## Lifting of a surface reconstruction by an adsorbate: critical coverage and critical pressure

### 1. Premises and conventions

A (110) surface of platinum is described by a model with two phases. Phase 1 is the unreconstructed (1×1) surface and phase 2 is the reconstructed (1×2) surface. All extensive quantities refer to the projected area $A$ of one (1×1) cell, so that a (1×2) cell counts as two such areas. The coverage $\theta$ is the number of adsorbed CO molecules per area $A$.

The premises are as follows.

1. The metal atoms exchange with the bulk crystal at the bulk chemical potential. The clean phases then have well-defined surface free energies per area, $\gamma_1$ and $\gamma_2$, even if they contain different numbers of atoms. The cost of lifting the clean reconstruction is
$$D = A(\gamma_1-\gamma_2) > 0 ,$$
so the clean surface is reconstructed in equilibrium.
2. Phase $i$ offers $\nu_i$ equivalent sites per area $A$, or $n_i=\nu_i/A$ sites per unit area. A site holds at most one molecule, and molecules on different sites do not interact.
3. The adsorption energy $E_i>0$ is the energy released when a gas molecule at rest in its internal ground state goes to the ground state of a site of phase $i$. The partition function $q_i$ of the adsorbed molecule is counted from that ground state.
4. The gas is ideal, with classical translation.
5. Domains of both phases are large, and the free energy of their boundaries is omitted.

The zero of energy is the gas molecule at rest in its internal ground state. The zero of surface free energy is the clean phase 2. With $D_1=D$ and $D_2=0$ both phases can be treated by one formula.

### 2. Free energy of one phase at fixed coverage

Let $M$ sites of phase $i$ hold $N$ molecules. The molecules can be arranged in $\binom{M}{N}$ ways. For large $M$, $N$ and $M-N$, Stirling's formula gives
$$\ln\binom{M}{N} \simeq -N\ln\frac{N}{M}-(M-N)\ln\left(1-\frac{N}{M}\right).$$
Per area $A$ there are $\nu_i$ sites and $\theta$ molecules, so $N/M=\theta/\nu_i$. Adding the clean surface, the binding energy, the internal free energy $-k_BT\ln q_i$ of each molecule and the configurational term gives
$$f_i(\theta)=D_i-\theta E_i-\theta k_BT\ln q_i+k_BT\left[\theta\ln\frac{\theta}{\nu_i}+(\nu_i-\theta)\ln\left(1-\frac{\theta}{\nu_i}\right)\right]. \tag{1}$$

Its first derivative is the chemical potential of the adsorbed molecules,
$$\mu=f_i'(\theta)=-E_i-k_BT\ln q_i+k_BT\ln\frac{\theta}{\nu_i-\theta}, \tag{2}$$
because the two constants produced by differentiating the logarithms cancel. The second derivative is
$$f_i''(\theta)=\frac{k_BT\,\nu_i}{\theta(\nu_i-\theta)}>0 , \tag{3}$$
so each $f_i$ is convex for $0<\theta<\nu_i$.

### 3. Critical local coverage at zero temperature

At $T=0$ the thermal terms of (1) vanish, and
$$f_1=D-\theta E_1,\qquad f_2=-\theta E_2 .$$
Consider a cell that holds $\theta$ molecules, and compare its lifted state with a reconstructed state that binds the same molecules. Lifting changes the energy by
$$f_1(\theta)-f_2(\theta)=D-\theta(E_1-E_2).$$
If $E_1>E_2$, this is negative when the local coverage exceeds
$$\boxed{\;\theta_c=\frac{D}{E_1-E_2}\;} \tag{4}$$
The numerator is the cost of lifting per cell, and the denominator is the gain in adsorption energy per molecule. Since a lifted cell holds at most $\nu_1$ molecules, lifting with a gain in energy requires $\theta_c<\nu_1$.

The coverage in (4) is local. Suppose that the molecules are mobile, that their mean coverage is $\Theta\le\nu_1$, and that $\theta_c<\nu_1$. Gathering them at full local coverage $\nu_1$ on a fraction $\Theta/\nu_1$ of the surface gives the energy
$$\frac{\Theta}{\nu_1}\,(D-\nu_1E_1)=\Theta\left(\frac{D}{\nu_1}-E_1\right). \tag{5}$$
This line lies below $f_2(\Theta)=-\Theta E_2$ for $\Theta>0$, because $D/\nu_1<E_1-E_2$. It lies below $f_1(\Theta)$ by $D(1-\Theta/\nu_1)\ge 0$. A straight line that is nowhere above $f_1$ or $f_2$ is also nowhere above a mixture of the two phases. The state (5) therefore has the lowest energy, and lifted patches form even at a mean coverage below $\theta_c$.

### 4. Adsorption at fixed pressure

For an ideal gas of molecules with mass $m$ and internal partition function $q_g$, the chemical potential is
$$\mu=k_BT\ln\frac{p\lambda^3}{k_BT\,q_g},\qquad \lambda=\frac{h}{\sqrt{2\pi mk_BT}} . \tag{6}$$
Equating (2) and (6) and taking the exponential gives
$$\frac{\theta_i}{\nu_i-\theta_i}=K_ip,\qquad K_i=\frac{q_i}{q_g}\,\frac{\lambda^3}{k_BT}\,e^{E_i/k_BT}. \tag{7}$$
Solved for the coverage, this is the Langmuir isotherm of phase $i$,
$$\theta_i=\nu_i\,\frac{K_ip}{1+K_ip}. \tag{8}$$

At fixed $T$ and $\mu$ the stable phase has the lower grand potential $\omega_i=f_i-\mu\theta_i$. Insert (1) and (2). The terms with $E_i$ and $q_i$ cancel. The logarithms combine through
$$\ln\frac{\theta_i}{\nu_i-\theta_i}=\ln\frac{\theta_i}{\nu_i}-\ln\left(1-\frac{\theta_i}{\nu_i}\right),$$
which leaves
$$\omega_i=D_i+\nu_ik_BT\ln\left(1-\frac{\theta_i}{\nu_i}\right)=D_i-\nu_ik_BT\ln(1+K_ip). \tag{9}$$
The last step uses $1-\theta_i/\nu_i=1/(1+K_ip)$ from (8). Adsorption thus lowers the surface free energy of both phases, and the difference between the two reductions decides the structure.

### 5. Critical pressure

The phases are in equilibrium when $\omega_1=\omega_2$. From (9),
$$D=k_BT\left[\nu_1\ln(1+K_1p_c)-\nu_2\ln(1+K_2p_c)\right]. \tag{10}$$
Division by $A$ gives the condition per unit area,
$$\boxed{\;\gamma_1-\gamma_2=k_BT\left[n_1\ln(1+K_1p_c)-n_2\ln(1+K_2p_c)\right]\;} \tag{11}$$

To find when a solution exists, call the square bracket in (10) $G(p)$. It vanishes at $p=0$, and by (8)
$$\frac{dG}{d\ln p}=\nu_1\frac{K_1p}{1+K_1p}-\nu_2\frac{K_2p}{1+K_2p}=\theta_1-\theta_2 . \tag{12}$$
Let $K_1>K_2$ and $\nu_1\ge\nu_2$. Then $\theta_1>\theta_2$ at every positive pressure, $G$ increases, and (10) has at most one solution. Since $\omega_1-\omega_2=D-k_BTG$, the reconstructed phase is stable below $p_c$ and the lifted phase above it.

The limit at high pressure decides whether $G$ reaches $D/k_BT$:

- For $\nu_1>\nu_2$, $G$ grows without bound as $(\nu_1-\nu_2)\ln p$, and a critical pressure exists.
- For $\nu_1=\nu_2=\nu$, $G$ tends to $\nu\ln(K_1/K_2)$, and a critical pressure exists if and only if
$$D<\nu k_BT\ln\frac{K_1}{K_2}. \tag{13}$$

### 6. Closed form for equal numbers of sites

Let $\nu_1=\nu_2=\nu$ and define
$$s=e^{D/\nu k_BT},\qquad \rho=\frac{K_1}{K_2}.$$
Condition (13) now reads $1<s<\rho$. Dividing (10) by $\nu k_BT$ and taking the exponential gives
$$\frac{1+K_1p_c}{1+K_2p_c}=s .$$
This equation is linear in $p_c$, with the solution
$$p_c=\frac{s-1}{K_1-sK_2}. \tag{14}$$
It follows that
$$1+K_1p_c=\frac{s(K_1-K_2)}{K_1-sK_2},\qquad 1+K_2p_c=\frac{K_1-K_2}{K_1-sK_2}.$$
With (8), the coverages of the two phases at the transition are
$$\theta_1^c=\nu\,\frac{1-1/s}{1-1/\rho},\qquad \theta_2^c=\nu\,\frac{s-1}{\rho-1}. \tag{15}$$

These coverages can be compared with the coverage at which the two free energies cross. For equal $\nu$ the configurational terms in $f_1(\theta)-f_2(\theta)$ cancel, and
$$f_1(\theta)-f_2(\theta)=D-\theta k_BT\ln\rho .$$
The crossing lies at
$$\theta_c(T)=\frac{D}{k_BT\ln\rho}=\frac{D}{E_1-E_2+k_BT\ln(q_1/q_2)} . \tag{16}$$
If $q_1=q_2$ and $D$ and $E_i$ do not depend on temperature, this equals the value (4) at every temperature.

Write $u=\theta_c(T)/\nu$, so that $s=\rho^u$ with $0<u<1$. The functions $\rho^u$ and $\rho^{-u}$ are strictly convex in $u$ and therefore lie below their chords between $u=0$ and $u=1$:
$$\rho^u<1+u(\rho-1),\qquad \rho^{-u}<1-u(1-1/\rho).$$
The first inequality gives $\theta_2^c<\theta_c(T)$, and the second gives $\theta_c(T)<\theta_1^c$. The critical local coverage thus lies between the two coexisting coverages.

The limit of low temperature connects (14) with Section 3. Let $D<\nu(E_1-E_2)$ and let $k_BT\ln q_i$ tend to zero. Then $s\to\infty$ and $sK_2/K_1\to0$, so $p_c$ approaches $s/K_1$. By (6) and (7) the critical chemical potential tends to
$$\mu_c\to-E_1+\frac{D}{\nu}, \tag{17}$$
which is the slope of the line (5).

### 7. Coexistence and the lever rule

Now fix the mean coverage $\Theta$ instead of the pressure. A fraction $x$ of the surface is lifted and has coverage $\theta_1$, and the remainder has coverage $\theta_2$. Conservation of molecules requires
$$x\theta_1+(1-x)\theta_2=\Theta . \tag{18}$$
The free energy per area $A$ is $F=xf_1(\theta_1)+(1-x)f_2(\theta_2)$.

At the critical pressure both phases have the same chemical potential $\mu_c$ and the same grand potential $\omega_c$. The line $\omega_c+\mu_c\theta$ therefore touches $f_1$ at $\theta_1^c$ and $f_2$ at $\theta_2^c$. By the convexity (3), neither curve lies below this common tangent. Averaging over the two phases with (18) gives
$$F\ge\omega_c+\mu_c\Theta$$
for any choice of $x$, $\theta_1$ and $\theta_2$. Equality is reached when each phase has its coverage at the point of contact. For $\theta_2^c\le\Theta\le\theta_1^c$ the equilibrium state is thus a mixture with
$$\boxed{\;x=\frac{\Theta-\theta_2^c}{\theta_1^c-\theta_2^c}\;} \tag{19}$$
Within this interval, added molecules convert more surface, while the local coverages and the equilibrium pressure stay fixed.

### 8. Temperature dependence of the critical pressure

Let $\beta=1/k_BT$ and let $D$ be independent of temperature. Define $H_i=d\ln K_i/d\beta$. Differentiating $\beta D=\nu_1\ln(1+K_1p_c)-\nu_2\ln(1+K_2p_c)$ along the transition line gives
$$D=\theta_1^c\left(H_1+\frac{d\ln p_c}{d\beta}\right)-\theta_2^c\left(H_2+\frac{d\ln p_c}{d\beta}\right).$$
Solving for the slope yields
$$-\frac{d\ln p_c}{d\beta}=Q,\qquad Q=\frac{\theta_1^cH_1-\theta_2^cH_2-D}{\theta_1^c-\theta_2^c}. \tag{20}$$
If $E_i$ and the ratio $q_i/q_g$ do not depend on temperature, then $K_i\propto\beta^{5/2}e^{\beta E_i}$ and
$$H_i=E_i+\tfrac52k_BT .$$

For equal $\nu$ and $q_1=q_2$, the numerator of $Q$ equals $(\theta_1^c-\theta_2^c)H_2+\theta_1^c(E_1-E_2)-D$. The first term is positive. The remainder is positive as well, because $\theta_1^c>\theta_c=D/(E_1-E_2)$. Hence $Q>0$, and the critical pressure rises with temperature.

### 9. Numerical illustration: CO on a model Pt(110)-(1×2) surface

The temperature is 500 K and the mass of the CO molecule is 28.01 amu. The energies and site properties below are assumed parameters of the model, taken as independent of temperature.

| Assumed parameter | Value |
|---|---|
| Lifting cost $D$ per (1×1) cell | 0.08 eV |
| Adsorption energy $E_1$ on (1×1) | 1.6 eV |
| Adsorption energy $E_2$ on (1×2) | 1.4 eV |
| Sites per (1×1) area, $\nu_1=\nu_2=\nu$ | 1 |
| Ratio $q_1/q_g=q_2/q_g$ | 1 |

**Critical local coverage.** Equation (4) gives $\theta_c=$ 0.400 molecules per (1×1) cell. This is below the site number, so the condition for lifting is met.

**Adsorption constants.** The thermal wavelength is $\lambda=$ 14.8 pm. Equation (7) then gives $K_1=$ 6230 Pa⁻¹ and $K_2=$ 60.1 Pa⁻¹.

**Critical pressure.** With $s=$ 6.40 and $\rho=$ 104, condition (13) is satisfied, and (14) gives

$p_c=$ 9.24 × 10⁻⁴ Pa.

Inserting this pressure into the right-hand side of (10), with $K_1p_c=$ 5.76 and $K_2p_c=$ 0.0555, returns 0.0800 eV, the assumed lifting cost.

**Coexistence.** The coverages at the transition are $\theta_1^c=$ 0.852 on the lifted phase and $\theta_2^c=$ 0.0526 on the reconstructed phase. The critical local coverage lies between them. At a mean coverage of 0.5 molecules per cell, the lever rule (19) gives a lifted fraction $x=$ 0.560.

The free energy $f_i(\theta)-\mu_c\theta$ per (1×1) area is plotted against the local coverage for both phases at 500 K, with the parameters of the table; subtracting $\mu_c\theta$ makes the common tangent horizontal. The tangent touches the reconstructed phase at $\theta_2^c$ and the lifted phase at $\theta_1^c$. The two curves cross between these points, at $\theta_c$, and there they lie above the tangent, so a mixture of the two phases has the lower free energy.

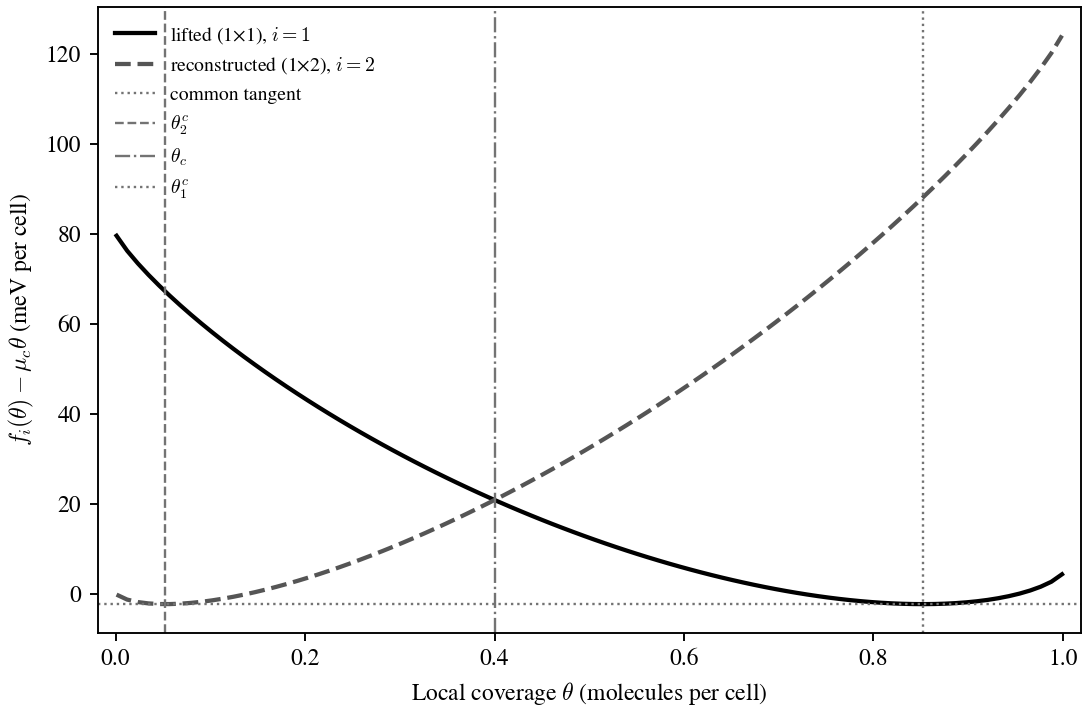

**Temperature dependence.** Equation (20) gives $Q=$ 1.62 eV per molecule at 500 K. In this model, the reconstruction is therefore lifted in equilibrium at 500 K when the CO pressure exceeds 9.24 × 10⁻⁴ Pa.